\section*{How long should an incomplete ligand-exchange dose be for the fastest HfO$_2$ etch?}

\textbf{Question.} I etch HfO$_2$ in cycles: a fluorination dose, a purge, a ligand-exchange dose, another purge. Fluorination runs to completion in every cycle. The ligand exchange approaches saturation exponentially, so the last part of that dose removes very little. If I cut it short, I lose some etch per cycle but each cycle is quicker. Which dose time gives the largest mean etch rate, and is there a closed formula for it?

\section*{Answer}

Let $k$ be the rate constant of the ligand exchange, $t$ its dose time and $t_0$ the rest of the cycle time. The best dose satisfies $e^{x}=1+x+kt_0$ with $x=kt$, and the closed solution uses the lower real branch of the Lambert function:
\begin{equation}
t^*=\frac{1}{k}\left[-1-kt_0-W_{-1}\!\left(-e^{-1-kt_0}\right)\right].
\label{eq:answer}
\end{equation}
The derivation follows.

\subsection*{Premises}

\begin{enumerate}
\item Each fluorination dose restores the fluoride layer to the same saturated amount, whatever residue the previous cycle left. I measure this amount by the thickness of oxide from which it forms and call it $E_{\max}>0$.
\item During the ligand-exchange dose, fluoride leaves as vapour at a rate proportional to the amount still present, with a constant $k>0$ at fixed temperature and precursor pressure.
\item No material leaves during the other steps. Their total duration $t_0>0$ (fluorination and both purges) does not depend on $t$.
\end{enumerate}

\subsection*{Etch per cycle and mean rate}

Let $n(\tau)$ be the fluoride left at time $\tau$ into the ligand-exchange dose, in the same oxide-equivalent thickness. Premises 1 and 2 give
\begin{equation}
\frac{dn}{d\tau}=-kn,\qquad n(0)=E_{\max},
\end{equation}
so $n(\tau)=E_{\max}e^{-k\tau}$. The amount removed in a dose of length $t$ is
\begin{equation}
E(t)=E_{\max}-n(t)=E_{\max}\left(1-e^{-kt}\right).
\label{eq:epc}
\end{equation}
The residue $E_{\max}e^{-kt}$ stays on the surface. The next fluorination therefore has to convert a further oxide thickness $E(t)$ to restore the layer to $E_{\max}$, and the next dose starts from the same state. Hence $N$ cycles remove $N\,E(t)$ in a time $N(t+t_0)$, and the mean etch rate is
\begin{equation}
r(t)=\frac{E_{\max}\left(1-e^{-kt}\right)}{t+t_0}.
\label{eq:rate}
\end{equation}

With the dimensionless dose $x=kt$ and overhead $a=kt_0$, we have $t+t_0=(x+a)/k$, so
\begin{equation}
r=kE_{\max}\,f(x),\qquad f(x)=\frac{1-e^{-x}}{x+a}.
\end{equation}
The prefactor does not depend on $x$. Maximising $r$ over $t\ge 0$ is thus the same as maximising $f$ over $x\ge 0$.

\subsection*{The condition for the maximum}

The quotient rule gives
\begin{equation}
f'(x)=\frac{e^{-x}(x+a)-(1-e^{-x})}{(x+a)^2}
=\frac{e^{-x}}{(x+a)^2}\,g(x),\qquad g(x)=1+x+a-e^{x}.
\label{eq:derivative}
\end{equation}
The factor in front of $g$ is positive, so $f'$ has the sign of $g$. Now $g(0)=a>0$, while $g'(x)=1-e^{x}<0$ for $x>0$, and $g(x)\to-\infty$ as $x\to\infty$. Therefore $g$ has one zero $x^*>0$, is positive before it and negative after it. The rate rises up to $x^*$ and falls beyond it, which makes $x^*$ the global maximum:
\begin{equation}
e^{x^*}=1+x^*+a.
\label{eq:condition}
\end{equation}

\subsection*{Solving for the dose}

Put $w=-(1+x^*+a)$. Then $x^*=-1-a-w$, and \eqref{eq:condition} becomes
\begin{equation}
e^{-1-a-w}=-w.
\end{equation}
Multiplying by $-e^{w}$ gives
\begin{equation}
w\,e^{w}=-e^{-1-a}.
\label{eq:lambert}
\end{equation}
The Lambert function is defined as the inverse of $w\mapsto we^w$. The derivative of this map is $(1+w)e^w$, so it falls from $0$ to $-1/e$ on $(-\infty,-1]$ and rises on $[-1,\infty)$. Since $a>0$, the right side of \eqref{eq:lambert} lies between $-1/e$ and $0$. There are thus two real solutions: $W_{-1}<-1$ and $W_0$, with $-1<W_0<0$.

The sign of $x^*$ selects the branch. A positive $x^*$ requires $w=-(1+x^*+a)<-1$, hence $w=W_{-1}$ and
\begin{equation}
x^*=-1-a-W_{-1}\!\left(-e^{-1-a}\right).
\label{eq:solution}
\end{equation}
The other branch would give $x=-1-a-W_0<-a$, that is, a negative dose time. Dividing \eqref{eq:solution} by $k$ gives \eqref{eq:answer}.

\subsection*{What the optimum implies}

\textbf{The rate.} By \eqref{eq:condition}, $x^*+a=e^{x^*}-1$. Inserting this in $f$ gives $f(x^*)=e^{-x^*}$, so
\begin{equation}
r^*=kE_{\max}e^{-x^*}=\left.\frac{dE}{dt}\right|_{t^*}.
\label{eq:rstar}
\end{equation}
This tells you when to stop: end the dose when the instantaneous removal rate has dropped to the mean rate of the whole cycle.

\textbf{The degree of saturation.} Since $x^*>0$, condition \eqref{eq:condition} gives $e^{x^*}>1+a$. Also, the exponential series gives $a=e^{x^*}-1-x^*>x^{*2}/2$. Together,
\begin{equation}
\ln(1+a)<x^*<\sqrt{2a},\qquad
1-e^{-x^*}>\frac{a}{1+a}.
\label{eq:bounds}
\end{equation}
The first pair of inequalities brackets the root for a numerical solver. The last one bounds the saturation from below. Because $x^*$ is finite, the saturation at the optimum is still incomplete.

\textbf{The effect of overhead.} Differentiating \eqref{eq:condition} with respect to $a$ gives $e^{x^*}\,dx^*/da=dx^*/da+1$, so
\begin{equation}
\frac{dt^*}{dt_0}=\frac{dx^*}{da}=\frac{1}{e^{x^*}-1}>0.
\label{eq:sensitivity}
\end{equation}
A longer purge calls for a longer dose.

\textbf{The effect of a timing error.} At $x^*$ the factor $g$ in \eqref{eq:derivative} vanishes, so the second derivative comes from $g'$ alone:
\begin{equation}
f''(x^*)=\frac{e^{-x^*}(1-e^{x^*})}{(x^*+a)^2}=-\frac{f(x^*)}{x^*+a}.
\end{equation}
For a dose that is off by $\delta t$, the relative loss of rate is, to second order in $\delta t$,
\begin{equation}
\frac{r^*-r}{r^*}\simeq\frac{k\,(\delta t)^2}{2\,(t^*+t_0)}.
\label{eq:loss}
\end{equation}

\subsection*{Numerical illustration}

Take a model HfO$_2$ film with an assumed rate constant $k=0.5$ s$^{-1}$ and an assumed saturated etch per cycle $E_{\max}=0.1$ nm. The cycle has a complete fluorination dose of 4 s and two purges of 8 s each. Hence
\begin{equation}
t_0=20\ \mathrm{s},\qquad a=kt_0=10.
\end{equation}
The lower branch gives $W_{-1}(-e^{-1-a})=-13.611$, so
\begin{equation}
x^*=2.611,\qquad t^*=\frac{x^*}{k}=5.22\ \mathrm{s}.
\end{equation}
The ligand exchange then reaches 92.7\% of saturation and removes 0.0927 nm per cycle.

For comparison, a dose that reaches a fraction 0.99 of saturation takes $-\ln(1-0.99)/k=9.21$ s. The two recipes compare as follows:

\begin{center}
\begin{tabular}{lccc}
Dose & Dose time (s) & Etch per cycle (nm) & Mean rate (nm/min)\\
\hline
Optimal & 5.22 & 0.0927 & 0.220\\
Near saturation & 9.21 & 0.0990 & 0.203
\end{tabular}
\end{center}

The shorter dose removes less per cycle, yet raises the mean rate by 8.4\%. By \eqref{eq:loss}, missing the optimal dose time by 0.5 s costs about 0.25\% of the rate. These figures belong to the model with its assumed $k$ and $E_{\max}$; the optimal time itself depends on $k$ and $t_0$, but not on $E_{\max}$.

The mean etch rate climbs steeply at short doses but falls only gently beyond its maximum, so a dose that is too short by several seconds costs far more than one that is too long by the same amount. The curve is $r(t)$ from \eqref{eq:rate} with $k=0.5$ s$^{-1}$, $E_{\max}=0.1$ nm and $t_0=20$ s held fixed. The vertical lines mark the optimal dose and the dose that reaches 99\% of saturation.

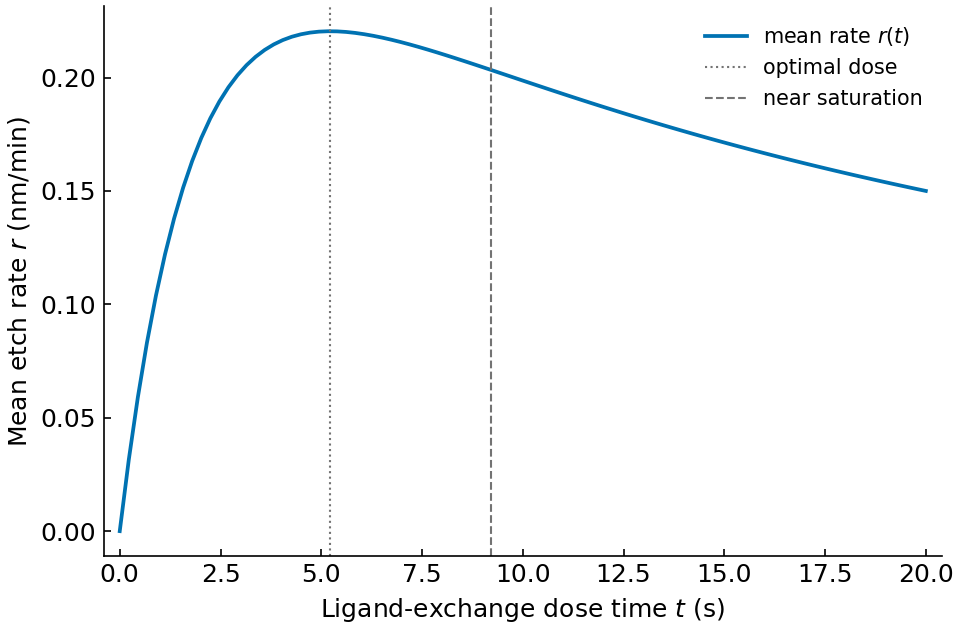

